\section*{Perimeter and area of a tapered fin at fixed top width}

\subsection*{Question}

A fin has the cross-section of a symmetric trapezoid. Its flat top has width $W>0$, its vertical height is $H>0$, and each straight sidewall makes an angle $a$ with the vertical, with $0\le a<\pi/2$. The fin widens from top to foot. The gate covers the top and both sidewalls over the full height $H$; it does not cover the base. The gated width $P$ is the length of the gated part of the outline, and $A$ is the area of the cross-section. Both are functions of $a$ at fixed $W$ and $H$. Angles in formulas are in radians.

\begin{enumerate}
\item[(a)] Derive $P(a)$ and $A(a)$. [5 marks]
\item[(b)] Find the order in $a$ at which each quantity first departs from its value for vertical walls, and bound the error of each leading term. [5 marks]
\item[(c)] Find the ratio of the two increments in closed form, and compare the relative increments. [2 marks]
\item[(d)] Show that $A/P$ increases with $a$ for $0\le a\le\pi/6$. [3 marks]
\item[(e)] Determine what becomes of the two orders if the width at half height is held fixed instead of the top width. [2 marks]
\item[(f)] Evaluate the results for an InGaAs fin left by a chlorine-based dry etch with a taper of 5 degrees, a top width of 10 nm and a height of 40 nm. [3 marks]
\end{enumerate}

\subsection*{Solution to (a): the two formulas}

Let $y$ be the depth below the top surface, so that $y=0$ at the top and $y=H$ at the foot. Let $x$ be the horizontal distance from the symmetry axis. The right sidewall starts at $x=W/2$. Descending by $y$ along a line inclined at $a$ to the vertical shifts the wall outward by $y\tan a$. Its equation is therefore
\begin{equation}
x(y)=\frac{W}{2}+y\tan a ,\qquad 0\le y\le H .
\label{eq:wall}
\end{equation}
The left wall is the mirror image, so the local width of the fin is
\begin{equation}
w(y)=2x(y)=W+2y\tan a .
\label{eq:width}
\end{equation}
At $y=H$ this gives the foot width $W+2H\tan a$.

\paragraph{Area.} A horizontal strip of thickness $dy$ has area $w(y)\,dy$. Integration over the height gives
\begin{equation}
A(a)=\int_0^H\left(W+2y\tan a\right)dy
=\Bigl[Wy+y^2\tan a\Bigr]_0^H
=WH+H^2\tan a .
\label{eq:area}
\end{equation}
A decomposition confirms the coefficient. The trapezoid consists of a rectangle of area $WH$ and two right triangles. Each triangle has legs $H$ and $H\tan a$ and hence area $\tfrac12H^2\tan a$. The two triangles together contribute $H^2\tan a$.

\paragraph{Gated width.} The slope of the wall in \eqref{eq:wall} is $dx/dy=\tan a$. The arc length of one sidewall is
\begin{equation}
s(a)=\int_0^H\sqrt{1+\left(\frac{dx}{dy}\right)^2}\,dy
=H\sqrt{1+\tan^2a}
=\frac{H}{\cos a}.
\label{eq:side}
\end{equation}
The last step uses $1+\tan^2a=1/\cos^2a$ together with $\cos a>0$ for $0\le a<\pi/2$. The top contributes $W$, the two sidewalls contribute $2s$, and the ungated base contributes nothing:
\begin{equation}
P(a)=W+\frac{2H}{\cos a}.
\label{eq:perimeter}
\end{equation}

For vertical walls, $a=0$, the formulas reduce to
\begin{equation}
A(0)=WH,\qquad P(0)=W+2H .
\label{eq:zero}
\end{equation}

\subsection*{Solution to (b): the leading orders}

Define the increments caused by the taper at fixed $W$ and $H$:
\begin{equation}
\Delta A=A(a)-A(0)=H^2\tan a,\qquad
\Delta P=P(a)-P(0)=2H\left(\frac{1}{\cos a}-1\right).
\label{eq:increments}
\end{equation}
The top width cancels from both. The orders follow from elementary bounds, valid for $0<a<\pi/2$.

\paragraph{Bounds on the area increment.} Since $\tan^2t>0$ for $0<t\le a$,
\begin{equation}
\tan a-a=\int_0^a\tan^2t\,dt>0 .
\label{eq:tanlow}
\end{equation}
Since $1-\cos t>0$ on the same interval, $a-\sin a=\int_0^a(1-\cos t)\,dt>0$. Division of $\sin a<a$ by the positive number $\cos a$ gives $\tan a<a/\cos a$. Multiplication of both bounds by $H^2$ yields
\begin{equation}
H^2a<\Delta A<\frac{H^2a}{\cos a}.
\label{eq:Abounds}
\end{equation}

\paragraph{Bounds on the gated-width increment.} The derivative of $1/\cos t$ is $\tan t/\cos t$. For $0<t\le a$ we have $\tan t>t$ by \eqref{eq:tanlow}, and $1/\cos t>1$. Hence
\begin{equation}
\frac{1}{\cos a}-1=\int_0^a\frac{\tan t}{\cos t}\,dt>\int_0^a t\,dt=\frac{a^2}{2}.
\label{eq:seclow}
\end{equation}
For the upper bound, use $\sin t<t$:
\begin{equation}
\frac{1}{\cos a}-1=\frac{1-\cos a}{\cos a}
=\frac{1}{\cos a}\int_0^a\sin t\,dt<\frac{a^2}{2\cos a}.
\label{eq:sechigh}
\end{equation}
Multiplication of both bounds by $2H$ yields
\begin{equation}
Ha^2<\Delta P<\frac{Ha^2}{\cos a}.
\label{eq:Pbounds}
\end{equation}

\paragraph{Orders.} Divide \eqref{eq:Abounds} by $a$ and \eqref{eq:Pbounds} by $a^2$, and let $a\to0$. Since $\cos a\to1$, the outer members of each chain approach the same value, and the squeeze theorem gives
\begin{equation}
\lim_{a\to0}\frac{\Delta A}{a}=H^2,\qquad
\lim_{a\to0}\frac{\Delta P}{a^2}=H .
\label{eq:limits}
\end{equation}
The second limit implies $\Delta P/a\to0$, so $P$ has no first-order term. The area therefore grows at first order in $a$ and the gated width at second order.

\paragraph{Next terms.} The function $\tan a$ is odd and $1/\cos a$ is even. Their Taylor series about $a=0$ contain odd and even powers respectively, so
\begin{equation}
A=WH+H^2a+O(a^3),\qquad
P=W+2H+Ha^2+O(a^4).
\label{eq:series}
\end{equation}

\paragraph{Error of the leading terms.} The right-hand inequalities in \eqref{eq:Abounds} and \eqref{eq:Pbounds} give $H^2a/\Delta A>\cos a$ and $Ha^2/\Delta P>\cos a$. The left-hand inequalities show that both leading terms are too small. The fractional shortfalls therefore obey
\begin{equation}
0<\frac{\Delta A-H^2a}{\Delta A}<1-\cos a,\qquad
0<\frac{\Delta P-Ha^2}{\Delta P}<1-\cos a .
\label{eq:shortfall}
\end{equation}

\paragraph{Geometric reason.} Tilting a wall about its top edge at fixed height moves its foot sideways by $d=H\tan a$. The strip uncovered by this motion is a triangle of area $Hd/2$, which is linear in $d$. The wall length is $\sqrt{H^2+d^2}$ by Pythagoras, and it depends on $d$ through $d^2$. Since $d/a\to H$ as $a\to0$, the orders in $d$ carry over to $a$.

\subsection*{Solution to (c): the ratio of the increments}

From \eqref{eq:increments}, for $0<a<\pi/2$,
\begin{equation}
\frac{\Delta P}{\Delta A}
=\frac{2H(1-\cos a)/\cos a}{H^2\sin a/\cos a}
=\frac{2}{H}\,\frac{1-\cos a}{\sin a}.
\end{equation}
The half-angle identities $1-\cos a=2\sin^2(a/2)$ and $\sin a=2\sin(a/2)\cos(a/2)$ turn this into
\begin{equation}
\frac{\Delta P}{\Delta A}=\frac{2}{H}\tan\frac{a}{2}.
\label{eq:ratio}
\end{equation}
The ratio has the dimension of an inverse length, as a length divided by an area must. It vanishes linearly as $a\to0$, in agreement with the orders found in (b).

To compare relative increments, multiply \eqref{eq:ratio} by $A(0)/P(0)=WH/(W+2H)$:
\begin{equation}
\frac{\Delta P/P(0)}{\Delta A/A(0)}
=\frac{2W}{W+2H}\tan\frac{a}{2}.
\label{eq:relative}
\end{equation}
For $0<a<\pi/2$ the tangent is less than 1. If $W\le2H$, the prefactor is at most 1. Under these two conditions the relative gain in gated width is smaller than the relative gain in area.

\subsection*{Solution to (d): area per gated width}

Let $L(a)=A(a)/P(a)$, which is a length. It has a direct meaning for a fin with a uniform dopant concentration $N$. A piece of length $\ell$ along the fin contains $NA\ell$ dopants and has the gated surface $P\ell$, so it holds $NL$ dopants per unit gated surface.

The derivatives of \eqref{eq:area} and \eqref{eq:perimeter} are
\begin{equation}
A'(a)=\frac{H^2}{\cos^2a},\qquad
P'(a)=\frac{2H\sin a}{\cos^2a}.
\label{eq:derivatives}
\end{equation}
The quotient rule gives $L'=(A'P-AP')/P^2$. Its numerator is
\begin{align}
A'P-AP'
&=\frac{H^2}{\cos^2a}\left(W+\frac{2H}{\cos a}\right)
-\left(WH+H^2\tan a\right)\frac{2H\sin a}{\cos^2a}\nonumber\\
&=\frac{H^2}{\cos^2a}\left[W+\frac{2H}{\cos a}-2W\sin a-\frac{2H\sin^2a}{\cos a}\right].
\end{align}
The two terms in $H$ inside the bracket combine through $1-\sin^2a=\cos^2a$, which leaves
\begin{equation}
L'(a)=\frac{H^2}{P^2\cos^2a}\Bigl[W(1-2\sin a)+2H\cos a\Bigr].
\label{eq:Lprime}
\end{equation}
For $0\le a\le\pi/6$ we have $\sin a\le\tfrac12$, so the first term in the bracket is non-negative. The second term is positive. Hence $L'>0$, and $A/P$ increases throughout this range. At $a=0$ the slope is
\begin{equation}
L'(0)=\frac{H^2}{W+2H}.
\end{equation}
It is non-zero, so the taper changes the number of dopants per gated surface at first order.

\subsection*{Solution to (e): fixed width at half height}

By \eqref{eq:width}, the width at $y=H/2$ is
\begin{equation}
W_m=W+H\tan a .
\end{equation}
Hold $W_m$ and $H$ fixed. The top width is then $W=W_m-H\tan a$, and it stays positive if $H\tan a<W_m$. Substitution into \eqref{eq:area} gives
\begin{equation}
A=\left(W_m-H\tan a\right)H+H^2\tan a=W_mH ,
\label{eq:midarea}
\end{equation}
which does not depend on $a$. Substitution into \eqref{eq:perimeter} gives
\begin{equation}
P=W_m-H\tan a+\frac{2H}{\cos a}
=W_m+2H-Ha+Ha^2+O(a^3).
\label{eq:midperimeter}
\end{equation}
The gated width now changes at first order, and it decreases for small positive $a$. The orders found in (b) thus belong to the condition of fixed top width. At fixed half-height width the first-order change passes from the area to the gated width.

\subsection*{Solution to (f): numerical illustration}

The formulas contain $W$, $H$ and $a$ and no property of the material. With the stated trapezoidal shape, the etch enters through these three lengths and angles alone, and the composition of the InGaAs is not needed. The taper in radians is
\begin{equation}
a=5\times\frac{\pi}{180}=0.08727.
\end{equation}

With $W=10$ nm and $H=40$ nm, the foot width is 17.0 nm and each sidewall is 40.15 nm long. The values for vertical walls and for the tapered fin are as follows.

\begin{center}
\begin{tabular}{lccc}
Quantity & Vertical walls & Tapered fin & Increment\\
\hline
$P$ (nm) & 90.00 & 90.31 & 0.306\\
$A$ (nm$^2$) & 400.0 & 540.0 & 140.0\\
$A/P$ (nm) & 4.44 & 5.98 & 1.54\\
\end{tabular}
\end{center}

The leading terms of \eqref{eq:series} give
\begin{equation}
Ha^2=0.305\ \text{nm},\qquad
H^2a=139.6\ \text{nm}^2 .
\end{equation}
By \eqref{eq:shortfall}, each falls short of the full increment by less than 0.381 per cent of that increment.

In relative terms, the area grows by 35.0 per cent and the gated width by 0.340 per cent. Equation \eqref{eq:relative} gives their ratio directly: the relative gain in gated width is 0.970 per cent of the relative gain in area. At the same top width and height, the tapered fin therefore has 1.35 times the cross-sectional area of the vertical one, but 1.003 times its gated width.

The taper angle $a$ is varied in the plot, which shows the relative increments of area and gated width on logarithmic axes, with the top width held at 10 nm and the height at 40 nm. At small angles the area curve has slope 1 and the gated-width curve slope 2, the two orders found in (b). The gap between the curves therefore widens towards smaller tapers.

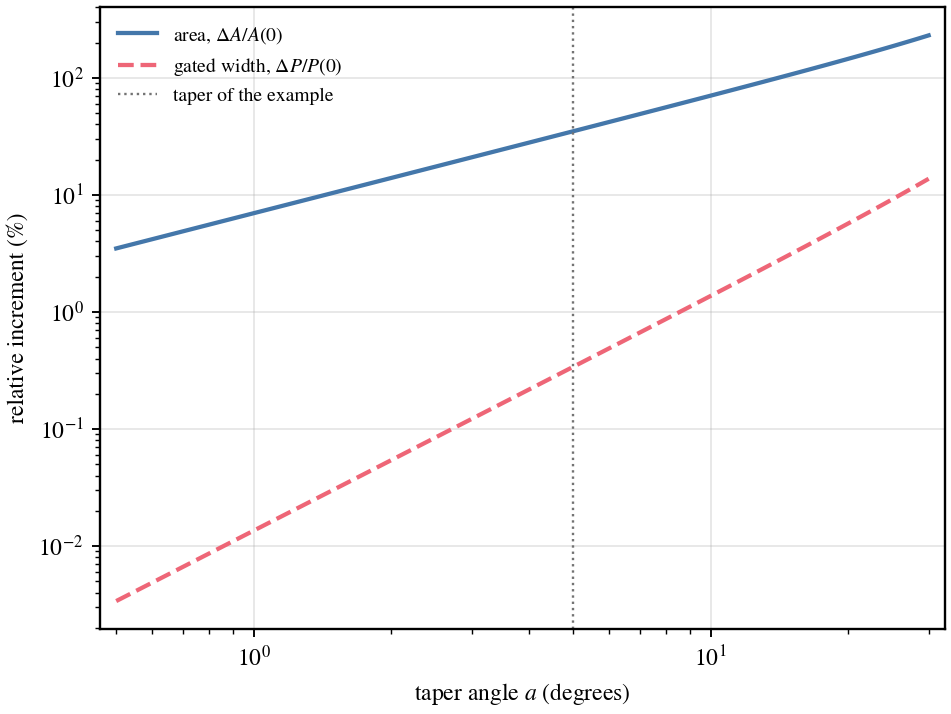

